Dear colleague,

In a model with a spin-orbit constant independent of the bond length $R$, the bond-length shift between the $^2\Pi_{3/2}$ and $^2\Pi_{1/2}$ states, together with the energies and the force constant tabulated below, yields the slope of the $^2\Sigma^+$--$^2\Pi$ gap. I pose this as an inverse problem for two model ions, (a) of the HBr$^+$ kind and (b) of the HI$^+$ kind. The data are made for the exercise and rounded; $\sigma$ is the standard uncertainty for either ion, with independent errors.

\begin{center}
\begin{tabular}{lccc}
 & (a) & (b) & $\sigma$\\ \hline
$T$ / eV & 0.330 & 0.660 & 0.001\\
$U$ / eV & 3.60 & 3.10 & 0.02\\
$\delta$ / \AA & 0.0011 & 0.0098 & 0.0001\\
$k$ / (eV \AA$^{-2}$) & 21.5 & 18.1 & 0.2
\end{tabular}
\end{center}

Here $T$ and $U$ are the vertical energies of the lower and upper $\Omega=1/2$ states above $\Omega=3/2$, at the latter's minimum $R_{3/2}$. The shift is $\delta=R_{1/2}-R_{3/2}$, and the lower $\Omega=1/2$ curve is harmonic between these points, with force constant $k$.

\textbf{Problem.} Find the spin-orbit constant $\zeta$, the spin-free gap $\Delta=E_\Sigma-E_\Pi$ and its slope $g=\Delta'$ at $R_{3/2}$. A prime means $d/dR$.

\textbf{Gradient.} Let $H_{ij}=E_i\delta_{ij}+V_{ij}$, with $V_{ij}=\langle i|H_{SO}|j\rangle$ in orthonormal spin-free eigenstates, and let $Hc=Wc$, $c^\dagger c=1$, with $W$ nondegenerate at fixed $\Omega$. Differentiating $W=c^\dagger Hc$, the terms in $c'$ sum to $W(c^\dagger c)'=0$, so
\begin{equation}
W'=\sum_i|c_i|^2E_i'+\sum_{ij}c_i^*c_jV_{ij}'.
\end{equation}
In a complete basis, $d_{ij}=\langle i|j'\rangle$ is anti-Hermitian and $V'=\langle H_{SO}'\rangle+[V,d]$. Since $c^\dagger[H,d]c=0$, the commutator $[V,d]$ may be replaced by $-[E,d]$:
\begin{equation}
W'=\sum_{ij}c_i^*c_j\left[\delta_{ij}E_i'+(E_j-E_i)d_{ij}+\langle i|H_{SO}'|j\rangle\right].
\end{equation}

\textbf{Model.} For one halogen $p$ hole take $H_{SO}=-\zeta\,\mathbf l\cdot\mathbf s/\hbar^2$, with $\zeta>0$ independent of $R$. Relative to $\Omega=3/2$, the $\Omega=1/2$ block in the basis ($\Pi,\Sigma$) is
\begin{equation}
M=\begin{pmatrix}\zeta&-\zeta/\sqrt2\\-\zeta/\sqrt2&\Delta+\zeta/2\end{pmatrix}.
\end{equation}
Its trace and determinant give $T+U=\Delta+3\zeta/2$ and $TU=\zeta\Delta$. On the branch $\Delta>3\zeta/2$, which I take as a premise,
\begin{equation}
\zeta=\frac{T+U-q}{3},\qquad q=\sqrt{(T+U)^2-6TU}=\Delta-\tfrac32\zeta .
\end{equation}
Let $w=|c_\Sigma|^2$ in the lower state. Orthonormality of the two eigenvectors gives $M_{\Pi\Pi}=\zeta=(1-w)T+wU$. The first gradient formula gives $T'=wg$, while the harmonic curve gives $T'=-k\delta$ at $R_{3/2}$. Hence
\begin{equation}
w=\frac{\zeta-T}{U-T},\qquad g=-\frac{k\delta}{w}.
\end{equation}

\textbf{Errors.} With $D=U-T$, differentiation gives
\begin{align}
d\zeta&=\frac Dq\left[(1-w)\,dT-w\,dU\right],\qquad d\Delta=dT+dU-\tfrac32d\zeta,\\
dw&=(1-w)\left(\frac1q-\frac1D\right)dT-w\left(\frac1q+\frac1D\right)dU,\\
\frac{dg}{g}&=\frac{dk}{k}+\frac{d\delta}{\delta}-\frac{dw}{w}.
\end{align}
To first order, each variance is the sum of squared coefficients of $dT,dU,d\delta,dk$ times the squared $\sigma$'s.

\textbf{Answer.}
\begin{center}
\begin{tabular}{lcc}
 & (a) & (b)\\ \hline
$\zeta$ / eV & 0.3487 $\pm$ 0.0011 & 0.7985 $\pm$ 0.0026\\
$\Delta$ / eV & 3.407 $\pm$ 0.020 & 2.562 $\pm$ 0.023\\
$g$ / (eV \AA$^{-1}$) & -4.14 $\pm$ 0.38 & -3.12 $\pm$ 0.09
\end{tabular}
\end{center}

The negative $g$ means that the gap narrows as the bond stretches. The largest contribution to the error of $g$ comes from $\delta$ in (a) and from $U$ in (b).

The relative uncertainty of $g$ falls as the shift $\delta$ grows and then levels off, at a higher value for (b) than for (a). Here $\delta$ is varied while $T$, $U$, $k$ and all the $\sigma$'s keep their tabulated values, and the points mark the two ions. Ion (a), at 9.3 %, lies close to the line for the error of $\delta$ alone, whereas (b), at 2.8 %, is already on the flat part, where a more accurate $\delta$ would help little.

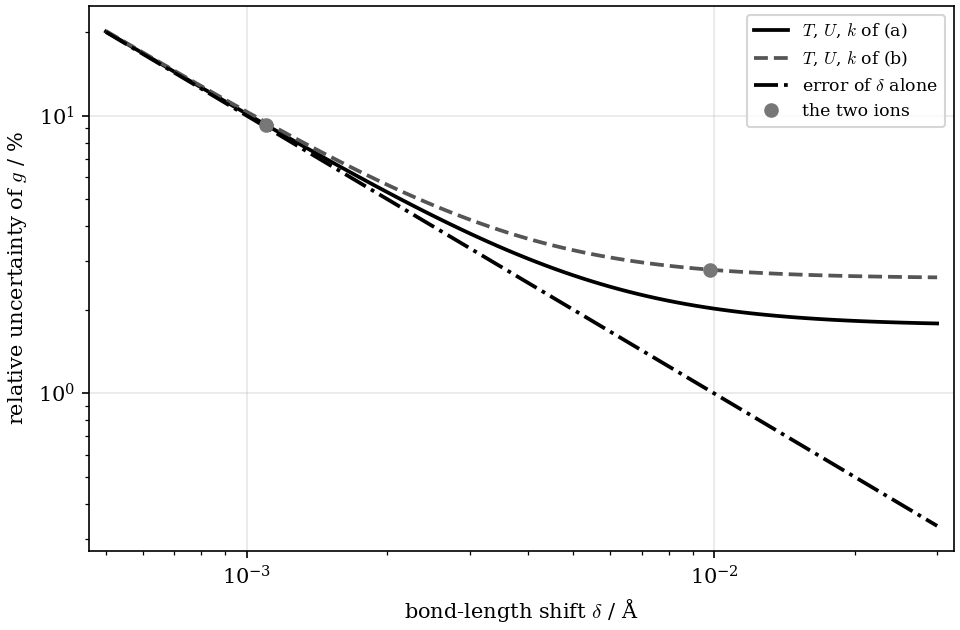

